Is one tie-line test enough to show that a TaN barrier is stable against Cu?

Question

I am working on this problem about diffusion barriers.

A Cu film lies on a TaN barrier at T = 700 K and a pressure p° = 100 kPa. Treat the stack as a model Cu–Ta–N system made up of the seven phases listed below. Each solid is a line compound or a pure element, so its composition is fixed, and its Gibbs energy does not depend on pressure. The gas is pure, ideal N₂. Interface and strain energies are left out.

The symbol g denotes the Gibbs energy of formation at T, per mole of formula units as written, from solid Cu, solid Ta and N₂ at p°. The values for the compounds are assumed round parameters, so the results belong to the model and not to the real materials.

Cu, Ta, N₂: g = 0
TaN: g = −190 kJ/mol
Ta₂N: g = −210 kJ/mol
Ta₃N₅: g = −620 kJ/mol
Cu₃N: g = +140 kJ/mol

(a) Find the candidate tie lines that cross Cu–TaN, and decide each crossing.

(b) Decide whether Cu and TaN coexist at equilibrium in a sealed stack, which exchanges no atoms with its surroundings.

(c) The stack is opened to a reservoir of N₂ at pressure p. For which p do Cu and TaN coexist?

(d) Seal the stack again and add to the list an invented compound CuTa, with an assumed g = −180 kJ/mol. Does the Cu–TaN tie line survive, and at what g(CuTa) does the verdict change? Find the equilibrium state reached from 1 mol of Cu and 1 mol of TaN.

I can balance 3 Cu + TaN → Ta + Cu₃N, and I find a positive reaction Gibbs energy. But why does a crossing of two lines correspond to a reaction, and is this one reaction enough to call the barrier stable?

Answer

One reaction is not enough. A single negative reaction Gibbs energy rules a tie line out, but establishing the line takes a positive value for every member of a finite set of reactions. For your seven phases the set has six members: two crossings and four decompositions of TaN itself.

1. Why crossing lines compete

At fixed temperature and pressure, the equilibrium of a closed system is the set of amounts n_X ≥ 0 of the phases X that minimizes

G = Σ n_X g_X

at fixed amounts of the three elements. Using formation energies in this sum shifts G by a constant, because the amount of each element is conserved.

Write a phase as Cu_a Ta_b N_c. Its point in the composition triangle has the atom fractions (a, b, c)/(a + b + c). The composition of a mixture of two phases is the mean of their two points, weighted by their shares of the atoms, so it lies on the segment between them. That segment is a candidate tie line. I call it stable if the two-phase mixture has a lower G than every other assembly with the same overall composition.

Suppose that the candidates A–B and P–Q cross at a point interior to both. That composition can be made from A and B, or from P and Q. Hence there are positive coefficients ν that balance the exchange reaction

ν_A A + ν_B B → ν_P P + ν_Q Q,

ΔG = ν_P g_P + ν_Q g_Q − ν_A g_A − ν_B g_B.   (1)

If ΔG < 0, any mixture containing both A and B can lower its G by running a little of this reaction, so the whole line A–B is ruled out. If ΔG > 0, the reverse reaction rules out P–Q. If ΔG = 0, the two assemblies have equal G and neither line is stable in the sense defined.

Thus at most one of two crossing lines is stable, and it must be the one on the side of the balanced reaction with the lower total Gibbs energy. The winner has not yet been compared with any third assembly.

2. The complete set of tests

For each phase define

d_X = c − b,   e_X = g_X − b g(TaN).   (2)

Here e_X is the Gibbs energy of the reaction a Cu + b TaN + (d_X/2) N₂ → X at p°, with a negative d_X meaning that nitrogen is released. The line Cu–TaN is the locus d = 0, and it cuts the triangle in two. Call a phase nitrogen-rich if d > 0 and tantalum-rich if d < 0. Cu and TaN have d = e = 0, and no other phase of the list lies on the line.

Start from n₀ moles of TaN and any positive amount of Cu, so that G₀ = n₀ g(TaN). Every assembly that can form from this mixture conserves tantalum and nitrogen:

Σ n_X b_X = n₀,   Σ n_X c_X = n₀.

The first condition gives G − G₀ = Σ n_X e_X. The difference of the two gives Σ n_X d_X = 0, so we may subtract μ Σ n_X d_X for any molar energy μ without changing anything:

G − G₀ = Σ n_X (e_X − μ d_X) = Σ′ n_X d_X (λ_X − μ),   λ_X = e_X/d_X.   (3)

The primed sum leaves out Cu and TaN, whose terms vanish. Now define

L = the largest λ among the tantalum-rich phases,
U = the smallest λ among the nitrogen-rich phases.

If L < U, choose μ between them. For a nitrogen-rich phase, d_X and λ_X − μ are both positive. For a tantalum-rich phase, both are negative. Every term of the primed sum is therefore positive as soon as its phase is present, and every assembly other than Cu + TaN has a higher G, however many phases it contains.

For the converse, take a tantalum-rich phase P and a nitrogen-rich phase Q, and form the reaction

(a_P/|d_P| + a_Q/d_Q) Cu + (b_P/|d_P| + b_Q/d_Q) TaN → (1/|d_P|) P + (1/d_Q) Q.   (4)

Copper and tantalum balance by inspection. Nitrogen balances because c_P/|d_P| = b_P/|d_P| − 1 and c_Q/d_Q = b_Q/d_Q + 1. The Gibbs energy per mole of this reaction is

ΔG(P, Q) = e_P/|d_P| + e_Q/d_Q = λ_Q − λ_P.   (5)

If L ≥ U, the pair that sets L and U has ΔG ≤ 0, and the tie line is not stable. Together the two directions give the criterion:

Cu–TaN is stable if and only if ΔG(P, Q) > 0 for every pair, that is, L < U.   (6)

The pairs are of two kinds. If P or Q contains copper, the segment P–Q crosses Cu–TaN, and (4) is an exchange reaction of the type (1). If neither contains copper, the segment runs along the Ta–N edge through the point TaN, and (4) is a decomposition of the barrier.

3. Part (a): the crossings

First evaluate (2) and λ = e/d for the five phases off the line.

Tantalum-rich:

Ta: d = −1, e = −g(TaN) = 190 kJ/mol, λ = −190 kJ/mol
Ta₂N: d = −1, e = g(Ta₂N) − 2 g(TaN) = 170 kJ/mol, λ = −170 kJ/mol

Nitrogen-rich:

Ta₃N₅: d = 2, e = g(Ta₃N₅) − 3 g(TaN) = −50 kJ/mol, λ = −25 kJ/mol
N₂: d = 2, e = 0, λ = 0
Cu₃N: d = 1, e = g(Cu₃N) = 140 kJ/mol, λ = 140 kJ/mol

Two phases on one side and three on the other make six pairs. The two pairs with Cu₃N contain copper, so the crossing lines are Ta–Cu₃N and Ta₂N–Cu₃N. Equations (4) and (5) give

(i) 3 Cu + TaN → Ta + Cu₃N, ΔG = +330 kJ/mol
(ii) 3 Cu + 2 TaN → Ta₂N + Cu₃N, ΔG = +310 kJ/mol

Counting the atoms on either side puts the crossings at copper atom fractions of 3/5 and 3/7. Both energies are positive, so Cu–TaN wins both crossings and the two rival lines are ruled out. Your reaction is (i).

4. Part (b): the sealed stack

The other four pairs are the decompositions:

(iii) TaN → Ta + ½ N₂, ΔG = +190 kJ/mol
(iv) 2 TaN → Ta₂N + ½ N₂, ΔG = +170 kJ/mol
(v) (5/2) TaN → Ta + ½ Ta₃N₅, ΔG = +165 kJ/mol
(vi) (7/2) TaN → Ta₂N + ½ Ta₃N₅, ΔG = +145 kJ/mol

All six energies are positive. Equivalently,

L = −170 kJ/mol (set by Ta₂N) < U = −25 kJ/mol (set by Ta₃N₅).

By (6), Cu and TaN coexist in the sealed model stack at 700 K, in any proportion.

The decompositions cannot be dropped from the test. The value g(Ta₃N₅) enters neither (i) nor (ii), yet lowering it below 3 g(TaN) + 2L = −910 kJ/mol would make (vi) negative. Cu–TaN would then win both crossings while TaN itself was unstable.

The same reactions show how far the assumed data can move without changing the verdict. Let each of the four compound values shift by at most δ. A reaction energy then falls by at most δ times the sum of the magnitudes of its compound coefficients. For (i) to (vi) these sums are 2, 4, 1, 3, 3 and 5. The smallest ratio of ΔG to its sum belongs to (vi), so the tie line survives all such shifts provided that

δ < (145 kJ/mol)/5 = 29 kJ/mol.

5. Part (c): the open stack

An ideal N₂ reservoir at pressure p fixes the chemical potential per mole of nitrogen atoms, measured from its value at p°, at

μ = ½ RT ln(p/p°),   (7)

where R is the gas constant. Tantalum is still conserved, but the solids may now take up Σ n_X d_X moles of nitrogen atoms. This changes the Gibbs energy of the reservoir by −μ Σ n_X d_X. The total change for solids and reservoir is therefore again the sum (3), taken over the solids, with μ now fixed by (7).

Each solid can now form without a partner from the other side of the line, because the reservoir supplies or accepts the nitrogen. Stability requires d_X (λ_X − μ) > 0 for each solid off the line. Since L and U are both set by solids, this means L < μ < U, or

p° exp(2L/RT) < p < p° exp(2U/RT).   (8)

With RT = 5.82 kJ/mol, the exponents are 2L/RT = −58.4 and 2U/RT = −8.59. The limits are

p_min = 4.26 × 10⁻²¹ Pa,   p_max = 18.6 Pa.

Below p_min the barrier loses nitrogen by 2 TaN → Ta₂N + ½ N₂. Above p_max it takes up nitrogen by 3 TaN + N₂ → Ta₃N₅. Copper takes part in neither limiting reaction.

All four sloping lines in the figure lie above zero only between L = −170 kJ/mol, where the Ta₂N line crosses zero, and U = −25 kJ/mol, where the Ta₃N₅ line does. Each shows e_X − μ d_X, the Gibbs energy of forming one mole of the solid X from Cu, TaN and the reservoir at T = 700 K, as a function of μ up to μ = 0, where p = p°. The Ta and Cu₃N lines, which belong to the products of your reaction, set neither edge of this window.

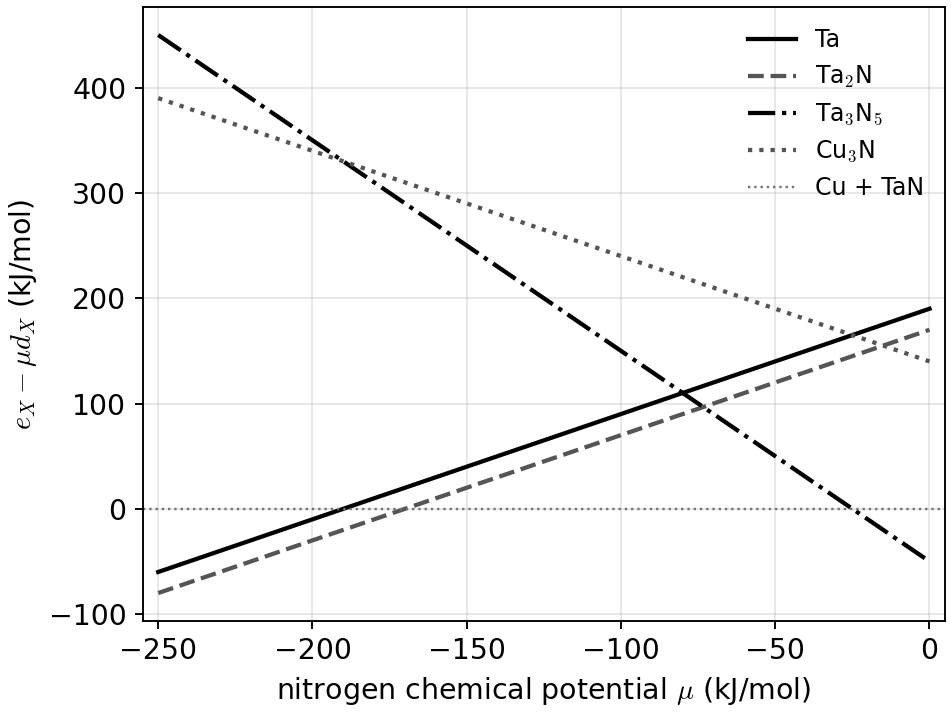

Since p_max < p°, a reservoir at p° would convert the model barrier to Ta₃N₅. In the sealed stack at the same pressure, the nitrogen for that conversion would have to come from other TaN, and (v) and (vi) show that this raises G.

6. Part (d): a competing Cu–Ta compound

CuTa is tantalum-rich, with d = −1 and

λ = g(TaN) − g(CuTa) = [−190 − (−180)] kJ/mol = −10 kJ/mol.

It contains copper, so its lines to the three nitrogen-rich phases are three new crossings:

(vii) 4 Cu + TaN → CuTa + Cu₃N, ΔG = +150 kJ/mol
(viii) Cu + TaN → CuTa + ½ N₂, ΔG = +10 kJ/mol
(ix) Cu + (5/2) TaN → CuTa + ½ Ta₃N₅, ΔG = −15 kJ/mol

Reactions (i) to (vi) are unchanged. Cu–TaN passes eight of the nine tests, including yours, but it fails (ix) and is therefore not stable. By (6), it survives when λ(CuTa) < U, that is, when

g(CuTa) > g(TaN) − U = −165 kJ/mol.

Now start from n₀ = 1 mol each of Cu and TaN. Reaction (ix) exhausts the TaN at an extent of 2n₀/5 = 0.400 mol. This leaves 0.600 mol of Cu, 0.400 mol of CuTa and 0.200 mol of Ta₃N₅, with

G − G₀ = (0.400 mol) × (−15 kJ/mol) = −6 kJ.

To prove that no further reaction lowers G, assign to the elements the chemical potentials that reproduce g for these three phases:

μ_Cu = 0,
μ_Ta = g(CuTa) = −180 kJ/mol,
μ_N = [g(Ta₃N₅) − 3 g(CuTa)]/5 = −16 kJ/mol.

Define the residual r_X = g_X − a μ_Cu − b μ_Ta − c μ_N. Because each element is conserved, G equals Σ n_X r_X plus a constant. The residual is zero for Cu, CuTa and Ta₃N₅ by construction. For the other phases it is

TaN: 6 kJ/mol
N₂: 32 kJ/mol
Cu₃N: 156 kJ/mol
Ta₂N: 166 kJ/mol
Ta: 180 kJ/mol

All five are positive, so any assembly containing one of these phases has a higher G. With CuTa in the model, the equilibrium state is Cu + CuTa + Ta₃N₅, and the barrier is entirely consumed.